\section*{Hold-margin spread of an 8T cell: what responds to what}

\subsection*{The question}

An 8T SRAM cell holds its bit at a reduced supply of 0.30~V and a temperature of 300~K. Transistor mismatch gives its hold margin $M$ a standard deviation $\sigma_M$. One condition is then changed at a time:
\begin{itemize}
\item[(a)] the gate area of each read-stack transistor is cut to a quarter;
\item[(b)] the gate area of each pull-up is doubled at fixed $W/L$;
\item[(c)] the supply is lowered to 0.25~V;
\item[(d)] the temperature is raised to 360~K;
\item[(e)] all n-channel thresholds rise together by 60~mV.
\end{itemize}
In which direction, and by how much, do the nominal margin $M_0$ and the spread $\sigma_M$ move? The ratio $z=M_0/\sigma_M$ counts the standard deviations between the nominal cell and zero margin.

\subsection*{The result to use}

Let $\delta_i$ be the deviation of the threshold magnitude of transistor $i$ from its nominal value. The $\delta_i$ are independent, have zero mean and have the variance
\begin{equation}
\sigma_i^2=\frac{A_{VT}^2}{W_iL_i}.
\label{pelgrom}
\end{equation}
Here $A_{VT}$ is defined for a single transistor. The threshold difference of two equal transistors then has the variance $2A_{VT}^2/(WL)$, so a coefficient quoted for pair differences must be divided by $\sqrt2$ before it enters (\ref{pelgrom}).

To first order in the shifts, $M=M_0+\sum_i S_i\delta_i$ with $S_i=\partial M/\partial V_{T,i}$ taken at the nominal point. Independence removes the cross terms from the variance:
\begin{equation}
\sigma_M^2=\sum_i S_i^2\,\frac{A_{VT}^2}{W_iL_i}.
\label{spread}
\end{equation}
A change of condition can therefore act on $\sigma_M$ through the areas, through $A_{VT}$ or through the sensitivities. The sensitivities need a model of the cell.

\subsection*{The cell model}

Inverter 1 (transistors N1, P1) has input node $V_1$ and drives $V_2$. Inverter 2 (N2, P2) has input node $V_2$ and drives $V_1$. The two access transistors are off, and the model sets their current to zero. The two read-stack transistors touch the storage nodes through a gate at most, and gates carry no steady current. These four transistors have $S_i=0$.

The other four work below threshold. With $U=k_BT/q$ and slope factor $n$, the same for both channel types, the currents of one inverter are
\begin{align}
I_n&=J\,e^{(V_{\rm in}-\delta_n)/(nU)}\left(1-e^{-V_{\rm out}/U}\right),\\
I_p&=J\,e^{(V_{DD}-V_{\rm in}-\delta_p)/(nU)}\left(1-e^{-(V_{DD}-V_{\rm out})/U}\right).
\end{align}
The prefactor $J$ contains $W/L$ and the nominal threshold. Its equality for both types is the premise of a balanced inverter. Setting $I_n=I_p$ and solving for the input gives
\begin{equation}
V_{\rm in}=g(V_{\rm out})+s,\qquad s=\frac{\delta_n-\delta_p}{2},
\label{vtc}
\end{equation}
\begin{equation}
g(V)=\frac{V_{DD}}2+\frac{nU}{2}\ln\frac{1-e^{-(V_{DD}-V)/U}}{1-e^{-V/U}} .
\end{equation}
Threshold shifts thus move the transfer curve rigidly along the input axis. A stronger threshold on the n side moves it to higher input, one on the p side to lower input.

\subsection*{The margin and its sensitivities}

Take the stored state with $V_1$ low and $V_2$ high. A noise voltage $u$ is added to the input of inverter 1 and subtracted from the input of inverter 2; both act against the state. The lobe margin $M$ is the value of $u$ at which this state disappears as $u$ is raised. The steady states obey
\begin{equation}
V_1+u-s_1=g(V_2),\qquad V_2-u-s_2=g(V_1).
\end{equation}
Write $c=(s_1+s_2)/2$ for the common shift and $d=(s_2-s_1)/2$ for the differential one. The equations become
\begin{equation}
V_1+(u+d)-c=g(V_2),\qquad V_2-(u+d)-c=g(V_1).
\end{equation}
The quantities $u$ and $d$ enter as their sum, so
\begin{equation}
M=H(c)-d,
\label{split}
\end{equation}
where $H(c)$ is the margin at $d=0$. The replacement $V_1\to V_{DD}-V_2$, $V_2\to V_{DD}-V_1$ keeps $V_1$ low. Because $g(V_{DD}-V)=V_{DD}-g(V)$, it exchanges the two equations and reverses the sign of $c$. Hence $H$ is even and $H'(0)=0$. At the balanced nominal point,
\begin{equation}
M\simeq M_0+\tfrac14\left(\delta_{n1}-\delta_{p1}-\delta_{n2}+\delta_{p2}\right).
\label{quarter}
\end{equation}
Each of the four sensitivities has magnitude $1/4$. With equal sizes in both inverters, (\ref{spread}) becomes
\begin{equation}
\sigma_M^2=\frac{A_{VT}^2}{8}\left(\frac1{W_nL_n}+\frac1{W_pL_p}\right).
\label{cellspread}
\end{equation}
The lobe of the opposite state follows by exchanging the inverters. This reverses $d$ and leaves the same spread.

\subsection*{The nominal margin}

Let $v_1=V_1$ and $v_2=V_{DD}-V_2$ be the distances of the nodes from their rails, and define
\begin{equation}
\varphi(v)=\frac{nU}{2}\ln\frac{1-e^{-v/U}}{1-e^{-(V_{DD}-v)/U}} .
\end{equation}
At $d=0$ the sum and the difference of the state equations are
\begin{align}
2u&=V_{DD}+\varphi(v_1)+\varphi(v_2)-v_1-v_2,\label{usum}\\
2c&=\varphi(v_1)+v_1-\varphi(v_2)-v_2.\label{cdiff}
\end{align}
For $c=0$ the second line forces $v_1=v_2=v$, since $\varphi(v)+v$ increases strictly. Then $u=V_{DD}/2+\varphi(v)-v$. As $v$ leaves the rail, $u$ rises to a maximum where $\varphi'(v)=1$, and there the state disappears. With $K=e^{V_{DD}/U}$ and $a=e^{v/U}$ this condition is a quadratic equation,
\begin{equation}
(n+2)a^2-2(K+1+n)a+K(n+2)=0,
\end{equation}
whose smaller root is
\begin{equation}
a=\frac{K(n+2)}{K+1+n+\sqrt{(K+1+n)^2-K(n+2)^2}} .
\label{root}
\end{equation}
The nominal margin follows as
\begin{equation}
M_0=\frac{V_{DD}}2+\frac{nU}{2}\ln\frac{1-1/a}{1-a/K}-U\ln a .
\label{m0}
\end{equation}
The radicand factorises and is positive for $V_{DD}>2U\ln(1+n)$, which is the condition for two stored states.

For estimates, let $K\to\infty$. Then $a\to1+n/2$ and
\begin{equation}
M_0\to\frac{V_{DD}}{2}-\kappa U,\qquad
\kappa=\ln\left(1+\frac n2\right)+\frac n2\ln\left(1+\frac2n\right).
\label{est}
\end{equation}

\subsection*{The reference cell}

The pull-downs measure 120~nm by 40~nm and the pull-ups 80~nm by 40~nm (width by length). The model assumes $n=$ 1.4 and $A_{VT}=$ 2~V\,nm, which is the same number in mV\,$\mu$m. All results below are those of this model cell.

A single pull-down has a threshold spread of 28.9~mV, a single pull-up 35.4~mV. Equation (\ref{cellspread}) gives $\sigma_M=$ 16.1~mV, and (\ref{m0}) gives $M_0=$ 120~mV. The ratio is $z=$ 7.45. The two-state condition requires a supply above 45.3~mV, which both supplies of the question satisfy.

\subsection*{(a) Smaller read-stack transistors}

\textbf{Reasoning.} A quarter of the area doubles the threshold spread of each read-stack transistor. That spread enters (\ref{spread}) multiplied by $S_i^2=0$. Neither $M_0$ nor $\sigma_M$ moves.

\textbf{Calculation.} The two terms in (\ref{cellspread}) contain no read-stack dimension, so $\sigma_M$ stays at 16.1~mV and $z$ at 7.45. The answer belongs to the hold margin; a margin that depends on read current has other sensitivities.

\subsection*{(b) Larger pull-ups}

\textbf{Reasoning.} Width and length both grow by $\sqrt2$. The ratio $W/L$ stays, the nominal threshold is kept, and with them $J$ and the balance stay. So $M_0$ and all $S_i$ are unchanged. The pull-up part of the variance is halved and the pull-down part remains. The spread must fall, but by less than the factor $1/\sqrt2$ that doubling all four areas would give.

\textbf{Calculation.} The ratio of new to old spread is
\begin{equation}
\frac{\sigma_M'}{\sigma_M}=\sqrt{\frac{1/(W_nL_n)+1/(2W_pL_p)}{1/(W_nL_n)+1/(W_pL_p)}} ,
\end{equation}
which is 0.837. The spread drops to 13.5~mV and $z$ rises to 8.90. Doubling the pull-down areas instead would give 14.4~mV. The pull-ups are the better place for added relative area because they start with the smaller area and hence carry the larger share of the variance.

\subsection*{(c) Lower supply}

\textbf{Reasoning.} It is tempting to expect a wider spread at lower supply. Yet the magnitude $1/4$ in (\ref{quarter}) came from the rigid shift of the curves and from symmetry, and neither involves $V_{DD}$. With $A_{VT}$ and the areas fixed, $\sigma_M$ does not respond. The nominal margin does: by (\ref{est}) it loses half of the supply reduction, here 25~mV. The cell comes closer to failure because the centre of the distribution moves, while its width stays.

The line for $\sigma_M$ is level over the whole range of supplies in the figure. It is drawn with the nominal margin (\ref{m0}) and its estimate (\ref{est}) against $V_{DD}$, for the reference cell at a fixed temperature of 300~K. The margin falls along the straight line of the estimate and bends away above it only at the lowest supplies.

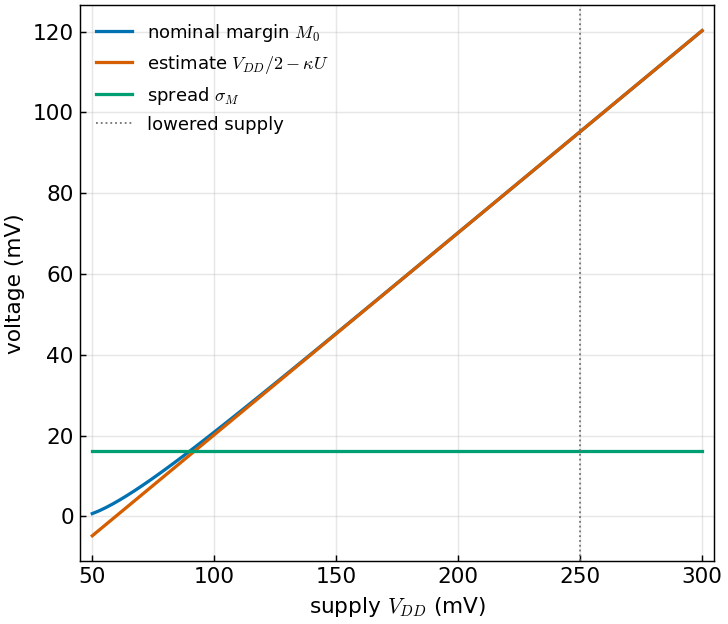

\textbf{Calculation.} Equation (\ref{m0}) gives $M_0=$ 95.2~mV at the lower supply, a loss of 25.0~mV. The ratio $z$ falls from 7.45 to 5.90.

To see what this does to a tail, let the shifts be Gaussian and use the linear margin (\ref{quarter}). The probability that it is negative for one lobe is
\begin{equation}
P=\tfrac12\,\mathrm{erfc}\left(\frac{z}{\sqrt2}\right).
\end{equation}
It grows from 4.7 × 10⁻¹⁴ to 1.8 × 10⁻⁹, a factor of 3.9 × 10⁴, at constant $\sigma_M$.

\subsection*{(d) Higher temperature}

\textbf{Reasoning.} Assume that $A_{VT}$, $n$ and the balance of the inverters do not change with temperature. The sensitivities contain no $U$, so $\sigma_M$ stays again. In (\ref{est}) the margin contains $-\kappa U$ with $\kappa>0$, so $M_0$ falls in proportion to the rise of $U$. With $\kappa=$ 1.15 and $U$ rising by 5.17~mV, the expected loss is 5.95~mV.

\textbf{Calculation.} Equation (\ref{m0}) with the new $U$ gives $M_0=$ 114~mV, a loss of 5.95~mV. The ratio becomes $z=$ 7.08.

\subsection*{(e) All n-channel thresholds higher}

\textbf{Reasoning.} This shift $\Delta$ is common to N1 and N2, so it is no mismatch: $c=\Delta/2$ and $d=0$. The linear form (\ref{quarter}) predicts no change of $M$, because the two n-type sensitivities cancel. But the nominal point itself has moved, and (\ref{spread}) asks for the sensitivities at the new point. There the balance is lost, and $H'(c)$ need not vanish.

At fixed $c$ the state disappears where $u$ is stationary. Setting the differentials of (\ref{usum}) and (\ref{cdiff}) to zero together gives $\varphi'(v_1)\,\varphi'(v_2)=1$. Call $\varphi'(v_1)=r$, so $\varphi'(v_2)=1/r$. Moving along the stationary points, the same differentials are
\begin{align}
2\,du&=(r-1)\left(dv_1-dv_2/r\right),\\
2\,dc&=(r+1)\left(dv_1-dv_2/r\right),
\end{align}
and their ratio is
\begin{equation}
H'(c)=-\frac{1-r}{1+r}.
\label{hprime}
\end{equation}
For $c>0$, (\ref{cdiff}) requires $v_1>v_2$. Below $V_{DD}/2$ the slope $\varphi'$ decreases with $v$, hence $r<1/r$ and $r<1$. The nominal margin falls, and by less than $c$, since $|H'|<1$.

Equations (\ref{split}) and (\ref{hprime}) also give the new sensitivities to the inverter shifts,
\begin{equation}
\frac{\partial M}{\partial s_1}=\frac{r}{1+r},\qquad
\frac{\partial M}{\partial s_2}=-\frac1{1+r}.
\label{weights}
\end{equation}
Their magnitudes still add up to 1, but they are unequal, and the sum of squares of two such numbers is smallest when they are equal. The spread must rise, by a factor below $\sqrt2$:
\begin{equation}
\frac{\sigma_M'}{\sigma_M}=\frac{\sqrt{2(1+r^2)}}{1+r}.
\label{skewratio}
\end{equation}

\textbf{Calculation.} The condition $\varphi'(v)=r$ is solved by
\begin{equation}
e^{v/U}=\frac{K(n+2r)}{B+\sqrt{B^2-K(n+2r)^2}},\qquad B=n+r(K+1),
\end{equation}
which gives $v_1$; replacing $r$ by $1/r$ gives $v_2$. Inserting both in (\ref{cdiff}) with $c=$ 30~mV leaves one equation for $r$, with the solution $r=$ 0.246. Equation (\ref{usum}) then yields the nominal margin 110~mV, a loss of 9.78~mV. The factor (\ref{skewratio}) is 1.17, so the spread rises to 18.9~mV. Both effects lower $z$, which becomes 5.86.

The inverter that holds $V_1$ low now has the larger weight in (\ref{weights}). Its pull-down has been weakened by the common shift. For the opposite stored state the inverters exchange roles, and $M_0$ and $\sigma_M$ are the same.

\subsection*{Summary of the responses}

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $M_0$ (mV) & $\sigma_M$ (mV) & $z$\\
\hline
Reference & 120 & 16.1 & 7.45\\
(a) Read-stack area quartered & 120 & 16.1 & 7.45\\
(b) Pull-up area doubled & 120 & 13.5 & 8.90\\
(c) Supply lowered & 95.2 & 16.1 & 5.90\\
(d) Temperature raised & 114 & 16.1 & 7.08\\
(e) n-thresholds raised & 110 & 18.9 & 5.86\\
\hline
\end{tabular}
\end{center}

To predict a response, ask three things in order. Does the change touch a transistor with nonzero $S_i$? Does it alter the area or $A_{VT}$ of that transistor? Does it move the nominal point so that the $S_i$ themselves change? In this model, (a) stops at the first question, (b) acts through the second and (e) through the third. Changes (c) and (d) pass all three without altering $\sigma_M$ and lower $z$ through $M_0$.